**Question.** The coupled cluster energy is obtained by projection, so the variational principle does not bound it from below. Is there a closed formula for its error in terms of the projections that the truncated equations leave unsolved? How does the same formula relate the coupled cluster energy to the Rayleigh quotient of the coupled cluster wavefunction, and does that gap have a definite sign? I would like every step, and H₄ in a minimal basis as an example.

**Answer.** One identity covers both gaps. Its input is the set of projections of $\bar H|0\rangle$ onto the determinants that $T$ leaves out.

## Premises

The one-electron basis is finite and orthonormal, and $H$ is the Hermitian Hamiltonian in the full $N$-electron determinant space. The reference determinant is $|0\rangle$, and $|\mu\rangle$ are the excited determinants. The cluster operator is $T=\sum_{\mu\in P}t_\mu X_\mu$, where $X_\mu|0\rangle=|\mu\rangle$ and $P$ is the retained set (singles and doubles for CCSD). With $\bar H=e^{-T}He^{T}$, the amplitudes and the energy satisfy

$$\langle\mu|\bar H|0\rangle=0\quad(\mu\in P),\qquad E_{CC}=\langle0|\bar H|0\rangle .$$

The moments are the remaining projections, $M_\mu=\langle\mu|\bar H|0\rangle$ for $\mu\notin P$.

## The moment formula

Insert the resolution of the identity to the left of $\bar H|0\rangle$. The terms with $\mu\in P$ vanish, so

$$\bar H|0\rangle=E_{CC}|0\rangle+\sum_{\mu\notin P}M_\mu|\mu\rangle .$$

Multiply by $e^{T}$ and use $e^{T}\bar H=He^{T}$:

$$He^{T}|0\rangle=E_{CC}\,e^{T}|0\rangle+\sum_{\mu\notin P}M_\mu\,e^{T}|\mu\rangle. \tag{1}$$

Project on any $\langle\Psi|$ with $\langle\Psi|e^{T}|0\rangle\neq0$ and divide by this overlap:

$$\boxed{\frac{\langle\Psi|He^{T}|0\rangle}{\langle\Psi|e^{T}|0\rangle}-E_{CC}=\sum_{\mu\notin P}\frac{\langle\Psi|e^{T}|\mu\rangle\,M_\mu}{\langle\Psi|e^{T}|0\rangle}} \tag{2}$$

**Choice 1: the ground eigenstate.** If $H|\Psi\rangle=E_{FCI}|\Psi\rangle$, then $\langle\Psi|H=E_{FCI}\langle\Psi|$ because $H$ is Hermitian. The left side of (2) becomes $E_{FCI}-E_{CC}$.

**Choice 2: the coupled cluster state.** If $|\Psi\rangle=e^{T}|0\rangle$, the overlap is a squared norm, at least 1 because the coefficient of $|0\rangle$ is 1. The left side becomes $E_R-E_{CC}$, where $E_R$ is the Rayleigh quotient of $e^T|0\rangle$. The variational principle gives $E_R\ge E_{FCI}$, but it does not order $E_R$ and $E_{CC}$.

## Perturbation order of the two gaps for CCSD

Take a Hartree–Fock reference and $H(\lambda)=F+\lambda W$, where $F$ is the Fock operator and $W=H-F$. Let $|0\rangle$ be the nondegenerate lowest state of $F$. Apart from a constant, $W$ is the normal-ordered two-electron operator $V_N$.

*Amplitudes.* At $\lambda=0$ the amplitude equations read $\Delta_\mu t_\mu=0$ with nonzero orbital-energy gaps $\Delta_\mu$. The implicit function theorem then gives a solution analytic in $\lambda$ that starts from $T=0$. Hence $T_2=O(\lambda)$. Brillouin's theorem removes the first-order source of the singles, so $T_1=O(\lambda^2)$.

*Moments.* $\bar H$ is connected: in a term with $V_N$ and $m$ cluster operators, each cluster operator is contracted with $V_N$ at least once. With $k\ge m$ contractions and cluster ranks $r_i\le2$, the excitation rank produced is

$$n=\sum_i r_i+2-k\le 2m+2-m=m+2 .$$

So a moment of rank $n$ needs at least $n-2$ cluster operators and one factor $\lambda$, which gives $M_n=O(\lambda^{n-1})$. The diagonal operator $F$ contributes through $[F,T]$, whose rank is at most 2, and its double commutator with $T$ vanishes.

*Rayleigh gap.* The rank-$n$ part of $e^T|0\rangle$ is of order $n/2$ or higher. Its triple part starts with $T_1T_2$, which is $O(\lambda^3)$, and its quadruple part starts with $\tfrac12T_2^2$, which is $O(\lambda^2)$. The overlaps $\langle\Psi|e^T|\mu\rangle$ in choice 2 therefore have these orders:

| rank of $\mu$ | overlap | moment | product |
|---|---|---|---|
| 3 | $\lambda^3$ | $\lambda^2$ | $\lambda^5$ |
| 4 | $\lambda^2$ | $\lambda^3$ | $\lambda^5$ |
| 5 or more | $\lambda^3$ or higher | $\lambda^4$ or higher | $\lambda^7$ or higher |

Terms in which $T$ raises $|\mu\rangle$ further do not lower these orders. Thus $E_R-E_{CCSD}=O(\lambda^5)$.

*Error.* Each $\lambda W$ changes the rank by at most two, so the triple part of the eigenstate is $O(\lambda^2)$. In choice 1 the triples thus enter at $\lambda^2\cdot\lambda^2$, and $E_{FCI}-E_{CCSD}=O(\lambda^4)$.

## H₄ in a minimal basis

Place four H atoms at the corners of a rectangle, with one orthonormal s-type function on each. Label the sites $s=(x,y)$ with $x,y\in\{0,1\}$, added modulo 2. The model Hamiltonian keeps hopping integrals $-\beta_1$ and $-\beta_2$ along the two edge directions, $-\beta_3$ along the diagonals, and a repulsion $U$ between two electrons on one atom. Constants, including the nuclear repulsion, are dropped. The assumed parameters are $\beta_1=$ 4 eV, $\beta_2=$ 2 eV, $\beta_3=$ 1 eV and $U=$ 8 eV.

**Orbitals.** Symmetry fixes them as $\phi_k=\tfrac12\sum_s(-1)^{k\cdot s}\chi_s$. Number them $1=(0,0)$, $2=(0,1)$, $3=(1,0)$, $4=(1,1)$. Their one-electron energies are

$$\varepsilon_k=-\beta_1(-1)^{k_x}-\beta_2(-1)^{k_y}-\beta_3(-1)^{k_x+k_y}.$$

The reference doubly occupies orbitals 1 and 2.

**Interaction.** Inserting the orbitals turns the repulsion into $\frac U4\sum_K\rho_K^\uparrow\rho_K^\downarrow$ with $\rho_K=\sum_k c^\dagger_{k+K}c_k$. The term $K=0$ gives the constant $U$. For one spin, with $|pq\rangle=c_p^\dagger c_q^\dagger|\mathrm{vac}\rangle$,

$$\rho_{01}|13\rangle=\rho_{01}|24\rangle=|14\rangle+|23\rangle,\quad \rho_{10}|12\rangle=\rho_{10}|34\rangle=|14\rangle-|23\rangle,$$
$$\rho_{11}|12\rangle=-\rho_{11}|34\rangle=|13\rangle-|24\rangle .$$

Hermiticity supplies the reverse actions, and the other actions vanish.

**States.** The pairs $A=\{12,34\}$, $B=\{13,24\}$ and $C=\{14,23\}$ have different symmetry labels. A totally symmetric determinant takes both spin strings from the same pair. A single or triple excitation violates this, so CCSD reduces to doubles. For each pair let $X_1$ and $X_2$ have both spins in the first or the second string, and let $X_3$ be the normalised symmetric sum of the two mixed products. Then $A_1=|0\rangle$, and $A_2=|Q\rangle$ is the quadruple. The seven doubles are $(A_3;B_1,B_2,B_3;C_1,C_2,C_3)$. Combinations odd under exchange of the two spins have zero amplitude by symmetry.

The reference and $|Q\rangle$ couple to the doubles through the same vector

$$h=\tfrac U4(0;\,1,1,-\sqrt2;\,1,1,-\sqrt2).$$

The doubles block is $D=E_0+\Delta+V$ with $E_0=U-4\beta_1$ and

$$\Delta=4\,\mathrm{diag}(\beta_1;\ \beta_1-\beta_2,\ \beta_1+\beta_2,\ \beta_1;\ \beta_1-\beta_3,\ \beta_1+\beta_3,\ \beta_1).$$

With $r=(1,1,\sqrt2)$, $V$ couples $B$ to $C$ by $\frac U4rr^{\mathsf T}$. It couples $A_3$ to $B$ by $\frac U4(-\sqrt2,-\sqrt2,2)$ and to $C$ by $\frac U4(\sqrt2,\sqrt2,-2)$. The energy of $|Q\rangle$ is $E_0+8\beta_1$.

**Quadruple coefficient.** Write $e_{ia}=c_a^\dagger c_i$. Then $|13\rangle=e_{23}|12\rangle$, $|24\rangle=-e_{14}|12\rangle$, $|14\rangle=e_{24}|12\rangle$ and $|23\rangle=-e_{13}|12\rangle$, while $|34\rangle=-e_{23}e_{14}|12\rangle=e_{24}e_{13}|12\rangle$. In $\tfrac12T^2|0\rangle$ complementary doubles combine, and their signs cancel between the two spins:

$$q=\langle Q|\tfrac12T^2|0\rangle=t_{B_1}t_{B_2}+t_{C_1}t_{C_2}+\tfrac12\left(t_{A_3}^2+t_{B_3}^2+t_{C_3}^2\right).$$

**Equations.** Since $e^T|Q\rangle=|Q\rangle$, the components of (1) on $|0\rangle$, the doubles and $|Q\rangle$ are

$$E_{CC}=E_0+h\cdot t,\qquad h(1+q)+Dt=E_{CC}\,t,$$
$$M_Q=8\beta_1q+(1-q)\,h\cdot t. \tag{3}$$

Let the eigenstate be normalised to coefficient 1 on $|0\rangle$, with doubles coefficients $c$ and quadruple coefficient $c_Q$. Formula (2) then has one term:

$$E_{FCI}-E_{CC}=\frac{c_QM_Q}{1+c\cdot t+c_Qq},\qquad E_R-E_{CC}=\frac{q\,M_Q}{1+t\cdot t+q^2}. \tag{4}$$

## The sign at weak repulsion

In this sector $F$ and $W$ contain constants that cancel from energy differences, so scaling $W$ amounts to scaling $U$ in $h$ and $V$. Let $\beta_1>\beta_2,\beta_3>0$ and $g_j=\beta_j^2/(\beta_1^2-\beta_j^2)$. At first order $t^{(1)}=-\Delta^{-1}h$, whose $B$ part is

$$t_B^{(1)}=-\frac U{16}\left(\frac1{\beta_1-\beta_2},\frac1{\beta_1+\beta_2},-\frac{\sqrt2}{\beta_1}\right),\qquad r\cdot t_B^{(1)}=-\frac{U g_2}{8\beta_1}.$$

The $C$ part follows by replacing $\beta_2$ with $\beta_3$, and the $A_3$ part is zero. Therefore

$$q^{(2)}=\frac{U^2}{256}\left[\frac1{\beta_1^2-\beta_2^2}+\frac1{\beta_1^2-\beta_3^2}+\frac2{\beta_1^2}\right],\qquad h\cdot t^{(1)}=-8\beta_1q^{(2)},$$

and the second-order part of $M_Q$ cancels. Next, $t^{(2)}=-\Delta^{-1}Vt^{(1)}$ gives

$$t_B^{(2)}=\frac{U^2g_3}{128\beta_1}\left(\frac1{\beta_1-\beta_2},\frac1{\beta_1+\beta_2},\frac{\sqrt2}{\beta_1}\right),$$

and the $C$ part follows by exchanging $\beta_2$ and $\beta_3$. The $A_3$ part does not enter below, because $h$ and $t^{(1)}$ vanish there. Summing the $B$ and $C$ parts,

$$h\cdot t^{(2)}=\frac{U^3g_2g_3}{128\beta_1^2},\qquad 8\beta_1q^{(3)}=-\frac{U^3g_2g_3}{64\beta_1^2},\qquad M_Q^{(3)}=-\frac{U^3g_2g_3}{128\beta_1^2}.$$

The leading Rayleigh gap is $q^{(2)}M_Q^{(3)}$. It is of fifth order and nonzero, and for sufficiently small $U>0$ it is negative.

## Numerical illustration

For the assumed parameters, Newton's method applied to the doubles equations, starting from $t=0$, gives $q=$ 0.05970 and $M_Q=$ 8.317 meV. Diagonalising the full matrix gives $c_Q=$ 0.05945. The energies are:

| quantity | value (eV) |
|---|---|
| $E_{CC}$ | -10.022945 |
| $E_{FCI}$ | -10.022513 |
| $E_R$ | -10.022511 |

From (4), the gaps are

- $E_{FCI}-E_{CC}=$ 0.4324 meV,
- $E_R-E_{CC}=$ 0.4342 meV.

Direct subtraction of the energies reproduces both. Their difference, $E_R-E_{FCI}=$ 0.00185 meV, is positive, as the variational principle requires.

Here the coupled cluster energy lies below the full configuration interaction energy, and the Rayleigh gap is positive. At sufficiently weak repulsion the same model has a negative Rayleigh gap. The gap between the Rayleigh quotient and the CCSD energy therefore has no fixed sign, even for one molecule model with repulsive electrons.

The Rayleigh gap crosses zero as the repulsion grows, going from negative values at small $U$ to a positive one at $U=$ 8 eV. The curve shows $E_R-E_{CC}$ divided by the magnitude of its leading term, $|q^{(2)}M_Q^{(3)}|$, with $\beta_1=$ 4 eV, $\beta_2=$ 2 eV and $\beta_3=$ 1 eV held fixed. Towards weak repulsion it approaches $-1$, the fifth-order result.

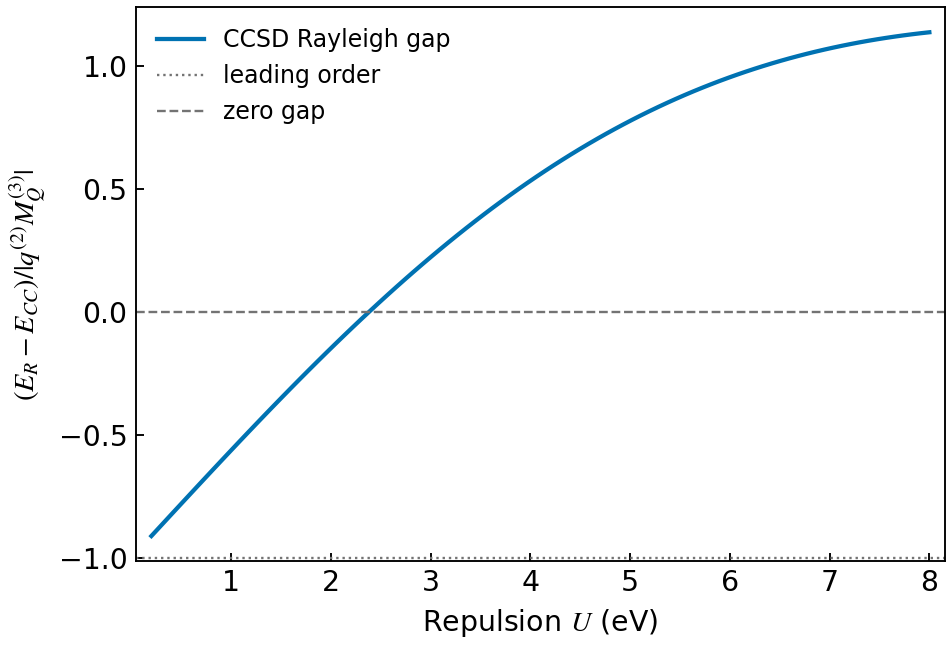

